Dear colleague,

In a hard-wall model of your circular corral on Cu(111), the oscillations of the level density follow from the closed paths of a classical particle inside a circle. The link is the Berry--Tabor trace formula, which I build for you in the problems below and then apply to that model.

My conventions are these. The level density $d(E)=\sum_n\delta(E-E_n)$ counts the states of one spin direction. The system has two degrees of freedom, and its motion is bounded and integrable. It has actions $I=(I_1,I_2)$ in a domain $D$, angles $\varphi_1,\varphi_2$ of period $2\pi$, a smooth Hamiltonian $H(I)$ and frequencies $\omega_j=\partial H/\partial I_j$, and I take $\omega_2>0$. The levels are given by the Einstein--Brillouin--Keller rule for the semiclassical limit,
\begin{equation}\label{ebk}
E_n=H(I_n),\qquad I_n=\hbar\left(n+\frac{\mu}{4}\right).
\end{equation}
Here $n=(n_1,n_2)$ runs over the integer pairs for which $I_n$ lies in $D$, and I suppose that none of these points lies on the edge of $D$. The Maslov indices $\mu=(\mu_1,\mu_2)$ are constant on $D$. Along a basic cycle of the torus, a smooth turning point adds 1 to the index and a reflection at a hard wall adds 2.

\subsection*{Problem 1. From levels to integrals}

Rewrite $d(E)$ as a sum of integrals over the actions.

\emph{Solution.} Poisson's summation formula, read as an identity between distributions, is
\begin{equation}
\sum_n\delta^2(\nu-n)=\sum_M e^{2\pi i M\cdot\nu},
\end{equation}
where both $n$ and $M=(M_1,M_2)$ run over all integer pairs. Put $\nu=I/\hbar-\mu/4$, so that the delta functions sit at the quantised actions and $d^2\nu=d^2I/\hbar^2$. Multiplying by $\delta(E-H(I))$ and integrating over $D$ gives $d=\sum_M d_M$ with
\begin{equation}\label{poisson}
d_M(E)=\frac{e^{-i\pi M\cdot\mu/2}}{\hbar^2}\int_D d^2I\,\delta(E-H(I))\,e^{2\pi i M\cdot I/\hbar}.
\end{equation}
The term $M=0$, which I call $d_0$, has no oscillating factor. Since the angles supply a volume $(2\pi)^2$, it is the phase-space volume per unit energy divided by $(2\pi\hbar)^2$. The other terms obey $d_{-M}=d_M^*$, so each pair $M,-M$ contributes $2\,\mathrm{Re}\,d_M$.

\subsection*{Problem 2. The tori that matter}

Write the curve $H(I)=E$ as $I_2=g_E(I_1)$. Reduce $d_M$ to one integral along it, and interpret the points where the phase is stationary.

\emph{Solution.} Let a prime denote $\partial/\partial I_1$ at fixed $E$. Differentiating $H(I_1,g_E(I_1))=E$ with respect to $I_1$ and to $E$ gives
\begin{equation}\label{slopes}
g_E'=-\frac{\omega_1}{\omega_2},\qquad \frac{\partial g_E}{\partial E}=\frac{1}{\omega_2}.
\end{equation}
The delta function in \eqref{poisson} removes the integral over $I_2$ and leaves a factor $1/\omega_2$:
\begin{equation}\label{line}
d_M=\frac{e^{-i\pi M\cdot\mu/2}}{\hbar^2}\int\frac{dI_1}{\omega_2}\,e^{i\Phi/\hbar},\qquad
\Phi=2\pi\left[M_1I_1+M_2\,g_E(I_1)\right].
\end{equation}
For $M_2=0$ and $M_1\neq0$ the phase is linear and has no stationary point. From each remaining pair I choose the member with $M_2>0$. The condition $\Phi'=0$ reads $M_1+M_2g_E'=0$, or
\begin{equation}\label{rational}
\frac{\omega_1}{\omega_2}=\frac{M_1}{M_2}.
\end{equation}
On a torus with this rational frequency ratio, $\varphi_2$ advances by $2\pi M_2$ in the same time in which $\varphi_1$ advances by $2\pi M_1$. Every trajectory on it therefore closes, with period and action
\begin{equation}\label{TS}
T_M=\frac{2\pi M_2}{\omega_2},\qquad S_M=\oint \mathbf p\cdot d\mathbf q=2\pi M\cdot I .
\end{equation}
If $M_1$ and $M_2$ have a common factor, $M$ describes a shorter orbit run through repeatedly. The action $S_M$ is the stationary value of $\Phi$, so the shift of the torus with energy drops out of its derivative:
\begin{equation}\label{dS}
\frac{dS_M}{dE}=2\pi M_2\frac{\partial g_E}{\partial E}=T_M .
\end{equation}

\subsection*{Problem 3. The trace formula}

Find the contribution of a rational torus to leading order as $\hbar\to0$ at fixed $M$. Assume that it lies in the interior of the energy curve and that $g_E''\neq0$ there.

\emph{Solution.} Let $y$ be the distance in $I_1$ from the stationary point. To second order, $\Phi=S_M+\pi M_2g_E''y^2$. The method of stationary phase takes $1/\omega_2$ at $y=0$ and uses the Fresnel integral
\begin{equation}
\int_{-\infty}^{\infty}e^{i\pi by^2}\,dy=\frac{e^{i(\pi/4)\,\mathrm{sign}\,b}}{|b|^{1/2}},\qquad b=\frac{M_2g_E''}{\hbar}.
\end{equation}
The integral is built up over a width
\begin{equation}\label{width}
\Delta I_1=\left(\frac{\hbar}{|M_2g_E''|}\right)^{1/2}.
\end{equation}
The premise of the method is that this width is small compared with the distance to the ends of the curve and with the scale on which $\omega_2$ and $g_E''$ vary. With $M_2>0$ we have $\mathrm{sign}\,b=\mathrm{sign}\,g_E''$, and \eqref{TS} gives $1/\omega_2=T_M/(2\pi M_2)$. The modulus of $d_M$ is thus
\begin{equation}
\frac{1}{\hbar^2}\,\frac{T_M}{2\pi M_2}\,\Delta I_1=\frac{T_M}{2\pi\hbar^{3/2}|M_2^3g_E''|^{1/2}}.
\end{equation}
Adding the complex conjugate term $-M$ and summing over the tori gives the Berry--Tabor formula for the oscillating part of the density:
\begin{equation}\label{BT}
\delta d(E)=\sum_{M,\;M_2>0}A_M\cos\left(\frac{S_M}{\hbar}-\frac{\pi}{2}M\cdot\mu+\frac{\pi}{4}\,\mathrm{sign}\,g_E''\right),
\end{equation}
\begin{equation}\label{amp}
A_M=\frac{T_M}{\pi\hbar^{3/2}|M_2^3g_E''|^{1/2}}.
\end{equation}
The sum has one term for each interior solution of \eqref{rational}; contributions from the ends of the energy curve are not part of it. By \eqref{dS}, each term oscillates in energy with the local period $\Delta E=2\pi\hbar/T_M$.

\subsection*{Problem 4. A torus against an isolated orbit}

Gutzwiller's formula holds as $\hbar\to0$ for an isolated periodic orbit whose linearised return map $P$ satisfies $\det(P-1)\neq0$. For an orbit of primitive period $T_p$ it gives the amplitude
\begin{equation}\label{gutz}
A_{\mathrm{iso}}=\frac{T_p}{\pi\hbar\,|\det(P-1)|^{1/2}}.
\end{equation}
Show that an orbit on a rational torus violates this condition, and compare the two amplitudes.

\emph{Solution.} Take the section $\varphi_2=0$ at energy $E$, with coordinates $(\varphi_1,I_1)$. After $M_2$ returns, $I_1$ is unchanged and $\varphi_1$ has advanced by $2\pi M_2\omega_1/\omega_2=-2\pi M_2g_E'$. The linearised map is the shear
\begin{equation}
P_M=\begin{pmatrix}1&-2\pi M_2g_E''\\0&1\end{pmatrix},
\end{equation}
for which $\det(P_M-1)=0$. A displacement along $\varphi_1$ leads to another closed orbit with the same action, so the whole family contributes with one phase. Dividing \eqref{amp} by the amplitude \eqref{gutz} of an isolated orbit gives
\begin{equation}
\frac{A_M}{A_{\mathrm{iso}}}=\hbar^{-1/2}\,\frac{T_M}{T_p}\left|\frac{\det(P-1)}{M_2^3g_E''}\right|^{1/2}.
\end{equation}
Everything behind the first factor is classical. The torus therefore outweighs the isolated orbit by a factor of order $\hbar^{-1/2}$.

\subsection*{Problem 5. The energy curve of a disc}

A particle of mass $m$ moves freely inside a circle of radius $R$, and its wave function vanishes on the wall. Find $g_E$, its derivatives, the Maslov indices and $d_0$.

\emph{Solution.} I write
\begin{equation}
p=\sqrt{2mE},\qquad x=\frac{pR}{\hbar},\qquad E_0=\frac{\hbar^2}{2mR^2},
\end{equation}
so that $E=E_0x^2$. The first action is the angular momentum, $I_1=L$, with $|L|<pR$. Its cycle meets neither a turning point nor the wall, so $L=\hbar l$ with integer $l$. The radial motion runs between the turning point $|L|/p$ and the wall, with action
\begin{equation}
I_r=\frac1\pi\int_{|L|/p}^{R}\sqrt{p^2-\frac{L^2}{r^2}}\,dr
=\frac1\pi\left[\sqrt{p^2R^2-L^2}-|L|\arccos\frac{|L|}{pR}\right].
\end{equation}
One turning point and one reflection give $I_r=\hbar(n_r+3/4)$ with $n_r=0,1,2,\dots$

As a function of $L$, the action $I_r$ has a kink at $L=0$, whereas Problem 3 needs a smooth curve. I therefore choose $I_2=I_r$ for $L\geq0$ and $I_2=I_r-L$ for $L<0$. This shifts the quantum number by an integer, so \eqref{ebk} holds with $\mu=(0,3)$ on the domain $I_2>\max(0,-I_1)$. Now set $L=pR\cos\theta$ with $0<\theta<\pi$. For negative $L$ we have $\arccos(|L|/pR)=\pi-\theta$, and both signs of $L$ give the same smooth expression,
\begin{equation}\label{gdisc}
g_E=\frac{pR}{\pi}\,(\sin\theta-\theta\cos\theta).
\end{equation}
We differentiate it using $\partial\theta/\partial L=-1/(pR\sin\theta)$ at fixed $p$, and $\partial\theta/\partial p=\cot\theta/p$ at fixed $L$. With $dp/dE=m/p$ the results are
\begin{equation}\label{derivs}
g_E'=-\frac{\theta}{\pi},\qquad g_E''=\frac{1}{\pi pR\sin\theta},\qquad \frac{1}{\omega_2}=\frac{mR\sin\theta}{\pi p}.
\end{equation}
Finally, \eqref{line} with $M=0$ and $|dL|=pR\sin\theta\,d\theta$ gives
\begin{equation}
d_0=\frac{mR^2}{\pi\hbar^2}\int_0^\pi\sin^2\theta\,d\theta=\frac{1}{4E_0}.
\end{equation}

\subsection*{Problem 6. The sum over polygons}

Evaluate the trace formula for the disc.

\emph{Solution.} Write $M=(w,v)$. The integral \eqref{line} becomes
\begin{equation}\label{discint}
\frac{d_M}{d_0}=\frac{2}{\pi}\,e^{-3\pi iv/2}\int_0^\pi\sin^2\theta\;
e^{ix[2\pi w\cos\theta+2v(\sin\theta-\theta\cos\theta)]}\,d\theta .
\end{equation}
By \eqref{slopes} and \eqref{derivs}, the rational tori lie at $\theta=\pi w/v$ with $0<w<v$. Each chord of the path has length $2R\sin\theta$ and advances the polar angle by $2\theta$. The orbit is therefore a regular polygon or star that closes after $v$ reflections, and the torus consists of its rotated copies. Its length is $\lambda R$, where
\begin{equation}
\lambda=2v\sin\theta,\qquad \theta=\frac{\pi w}{v}.
\end{equation}
In $S_M=2\pi(wL+vg_E)$ the terms proportional to $\cos\theta$ cancel, which leaves
\begin{equation}\label{discST}
\frac{S_M}{\hbar}=x\lambda,\qquad T_M=\frac{m\lambda R}{p}=\frac{\hbar\lambda}{2E_0x}.
\end{equation}
The curvature $g_E''$ is positive and $M\cdot\mu=3v$. The amplitude \eqref{amp} is
\begin{equation}
A_M=\frac{2mvR\sin\theta}{p}\,\frac{(\pi pR\sin\theta)^{1/2}}{\pi\hbar^{3/2}v^{3/2}}
=d_0\,\frac{4\sin^{3/2}\theta}{\sqrt{\pi vx}}.
\end{equation}
The tori $(w,v)$ and $(v-w,v)$ carry the same polygon in opposite senses and contribute equally. I keep $v\geq2w$ and attach a factor $f=2$ for $v>2w$. The diameter and its repetitions, $v=2w$, are their own reverses and have $f=1$. Hence
\begin{equation}\label{disc}
\frac{\delta d}{d_0}=\sum_{w\geq1}\sum_{v\geq2w}\frac{4f\sin^{3/2}\theta}{\sqrt{\pi vx}}\,
\cos\left(x\lambda-\frac{3\pi v}{2}+\frac{\pi}{4}\right).
\end{equation}
Each term falls as $x^{-1/2}$. An isolated orbit in a billiard, with a period of the form \eqref{discST} inserted in \eqref{gutz}, would fall as $x^{-1}$ relative to $d_0$. The factor $\hbar^{-1/2}$ of Problem 4 thus appears here as $x^{1/2}$.

The distance to the nearer end of the energy curve is $pR(1-\cos\theta)$, so the premise stated with \eqref{width} requires $xv(1-\cos\theta)^2\gg\pi\sin\theta$. Any given polygon meets it for large enough $x$. At fixed $x$ and $w$ the left side falls as $v^{-3}$ and the right side as $v^{-1}$, so polygons with very many corners do not. I therefore check the whole sum directly in Problem 9.

\subsection*{Problem 7. Levels of finite width}

Replace every level by a normalised Lorentzian of half width $\Gamma$, and call the resulting density $d_\Gamma$. Find the effect on \eqref{disc}.

\emph{Solution.} We convolve each term with the Lorentzian, holding its amplitude fixed and expanding its phase to first order in the energy offset $\epsilon$. The premises are $\Gamma\ll E$ and $x\lambda\Gamma^2/(8E^2)\ll1$, the latter quantity being the size of the second-order term of the phase at $\epsilon=\Gamma$. By \eqref{dS} the first-order term is $\epsilon T_M/\hbar$, and closing the contour around the pole $\epsilon=i\Gamma$ gives
\begin{equation}
\int_{-\infty}^{\infty}\frac{\Gamma}{\pi}\,\frac{e^{i\epsilon T_M/\hbar}}{\epsilon^2+\Gamma^2}\,d\epsilon
=e^{-\Gamma T_M/\hbar}=e^{-\gamma\lambda},\qquad \gamma=\frac{\Gamma}{2E_0x}.
\end{equation}
The broadened oscillation is therefore
\begin{equation}\label{damped}
\frac{\delta d_\Gamma}{d_0}=\sum_{w\geq1}\sum_{v\geq2w}B_{wv}\cos\left(x\lambda-\frac{3\pi v}{2}+\frac{\pi}{4}\right),\qquad
B_{wv}=\frac{4f\sin^{3/2}\theta}{\sqrt{\pi vx}}\,e^{-\gamma\lambda}.
\end{equation}
For $\theta\leq\pi/2$ we have $2\theta/\pi\leq\sin\theta\leq\theta$, and hence $\lambda\geq4w$. At fixed $x$ the weight $B_{wv}$ is then bounded by a constant times $w^{3/2}v^{-2}e^{-4\gamma w}$, so the sum converges absolutely for $\Gamma>0$.

\subsection*{Problem 8. The orbits of your corral}

Model the surface electrons inside the corral on Cu(111) as independent particles in a parabolic two-dimensional band, and the ring of atoms as a hard circular wall. Measure $E$ from the bottom of the band. Take an assumed effective mass $m=0.4\,m_e$, an assumed radius $R=10$ nm, an assumed Fermi energy $E_F=400$ meV and an assumed half width $\Gamma=20$ meV. All the numbers that follow belong to this model and are not measured properties of copper. Find the periods and weights of some short orbits at $E_F$.

\emph{Solution.} The energy scale is $E_0=0.952$ meV, which gives $d_0=262$ states per eV and spin direction. At the Fermi energy $x=20.5$ and $\gamma=0.512$. The two small parameters of Problem 7 are $\Gamma/E_F=0.050$ and, for the diameter, $x\lambda\Gamma^2/(8E_F^2)=0.026$. From \eqref{discST}, the period in energy is $\Delta E=4\pi E_0x/\lambda$. With the weights from \eqref{damped} we obtain:

\begin{center}
\begin{tabular}{lcccc}
orbit & $(w,v)$ & length (nm) & $\Delta E$ (meV) & $B_{wv}$ (\%)\\
\hline
diameter & $(1,2)$ & 40 & 61.3 & 4.5\\
triangle & $(1,3)$ & 52.0 & 47.2 & 3.2\\
square & $(1,4)$ & 56.6 & 43.4 & 1.6\\
pentagon & $(1,5)$ & 58.8 & 41.7 & 0.99\\
diameter, twice & $(2,4)$ & 80 & 30.7 & 0.41
\end{tabular}
\end{center}

To test the stationary-phase step at this $x$, I integrate \eqref{discint} numerically for the triangle and divide by its stationary-phase value. The quotient has modulus 1.004 and phase $-0.006$ rad.

\subsection*{Problem 9. A check against the wave equation}

Compute the broadened density of the same model from the Schr\"odinger equation, and compare its oscillating part with \eqref{damped}.

\emph{Solution.} The regular solutions in the disc are Bessel functions $J_{|l|}(pr/\hbar)$ times angular factors. The wall fixes the levels at $E_0j_{ls}^2$, where $j_{ls}$ is the $s$th positive zero of $J_{|l|}$. The logarithmic derivative of the product of $J_{|l|}$ over its zeros gives
\begin{equation}
\sum_{s}\frac{1}{j_{ls}^2-z^2}=\frac{J_{|l|+1}(z)}{2zJ_{|l|}(z)}.
\end{equation}
A Lorentzian centred on $E_n$ equals $\pi^{-1}\,\mathrm{Im}\,(E_n-E-i\Gamma)^{-1}$. With $z=\sqrt{(E+i\Gamma)/E_0}$, taken in the first quadrant, it follows that
\begin{equation}\label{bessel}
\frac{d_\Gamma}{d_0}=\frac{2}{\pi}\sum_{l=-\infty}^{\infty}\mathrm{Im}\,\frac{J_{|l|+1}(z)}{zJ_{|l|}(z)}.
\end{equation}
For the smooth background I use Weyl's law for a hard wall with its area and perimeter terms, which counts $x^2/4-x/2$ states below $E$. The corresponding density is $d_0(1-1/x)$ for $E>0$, and its convolution with the Lorentzian is
\begin{equation}\label{weyl}
\frac{\bar d_\Gamma}{d_0}=1-\frac1\pi\arctan\frac{\Gamma}{E}-\mathrm{Re}\,\frac1z .
\end{equation}
The wave result for the oscillation is \eqref{bessel} minus \eqref{weyl}. Since $z^2=x^2+2i\gamma x$, the multiplication theorem gives $J_n(z)=(z/x)^n\sum_{k\geq0}(-i\gamma)^kJ_{n+k}(x)/k!$, of which I keep the terms $k\leq5$. I sum \eqref{bessel} over $|l|\leq90$, and I sum the orbits over $w\leq3$ and $v-2w\leq40$. Both are given in percent of $d_0$:

\begin{center}
\begin{tabular}{ccc}
$E$ (meV) & orbit sum & wave equation\\
\hline
370 & $4.5$ & $4.3$\\
385 & $-6.1$ & $-5.7$\\
400 & $-3.3$ & $-3.6$\\
415 & $8.4$ & $8.0$\\
430 & $-0.3$ & $0.3$
\end{tabular}
\end{center}

Over these five energies the root-mean-square oscillation of the wave result is 5.1\% of $d_0$. At each energy the two columns differ by less than a quarter of that oscillation, with no parameter adjusted.

The five values from the wave equation lie close to the orbit sum and follow it through a trough below $E_F=400$ meV and a crest above it. The curve is \eqref{damped} as a function of energy, at fixed $m=0.4\,m_e$, $R=10$ nm and $\Gamma=20$ meV. Its oscillation is not a simple cosine, because the diameter and the polygons contribute with different periods.

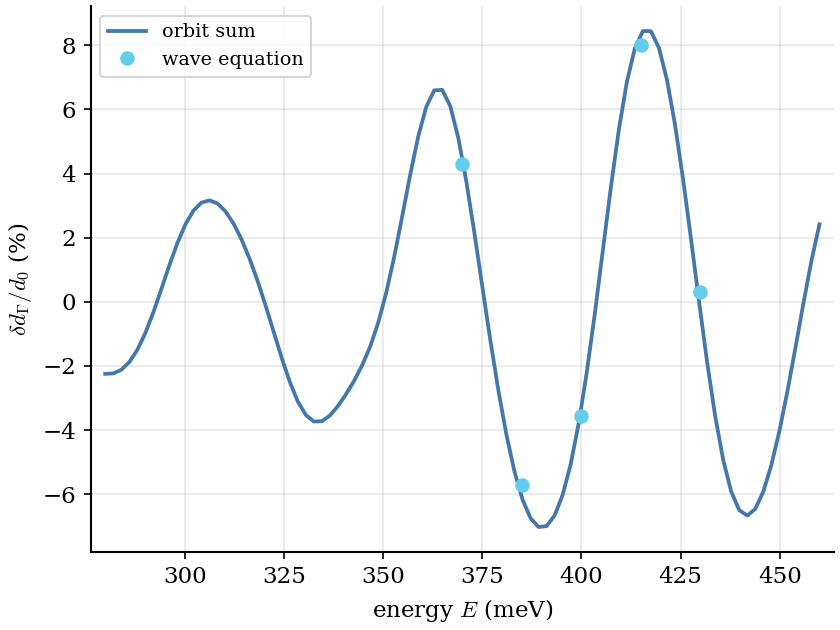

\subsection*{Problem 10. What to read from your spectra}

Suppose that your tunnelling conductance is a constant times the broadened local density of states at the energy selected by the bias. Find what the model predicts for the relative strength of diameter and triangle, and for the positions of the crests of the diameter term.

\emph{Solution.} Each normalised state integrates to one over the disc. The conductance integrated over the area of the corral is therefore proportional to $d_\Gamma(E)$, and this is the quantity to compare with \eqref{damped}. The ratio of the two weights is
\begin{equation}
\frac{B_{13}}{B_{12}}=3^{1/4}\,e^{-\gamma(3\sqrt3-4)}.
\end{equation}
It equals one at
\begin{equation}
\Gamma_*=\frac{E_0x\,\ln3}{2(3\sqrt3-4)},
\end{equation}
which is 8.96 meV at the Fermi energy of the model. For narrower levels the triangle is the stronger of the two. The assumed width exceeds $\Gamma_*$, so here the diameter is the stronger.

The phase of the diameter term is $4x-3\pi+\pi/4$. Its cosine equals one at $x=(\pi/2)(N+3/8)$ with integer $N$, that is, at the energies
\begin{equation}
\sqrt{E_N}=\frac{\pi}{2}\sqrt{E_0}\left(N+\frac38\right).
\end{equation}
The two crests on either side of the Fermi energy have $N=12$ and $N=13$, and lie at $E_N-E_F=-40.1$ meV and $20.4$ meV. If you isolate this component and plot $\sqrt{E_N}$ against $N$, the model predicts a straight line whose slope gives $E_0$, and hence $mR^2$. The Maslov phase alone would put the offset in $N$ at $1/2$; the phase $\pi/4$ from the curvature of the energy curve moves it to $3/8$.

With best regards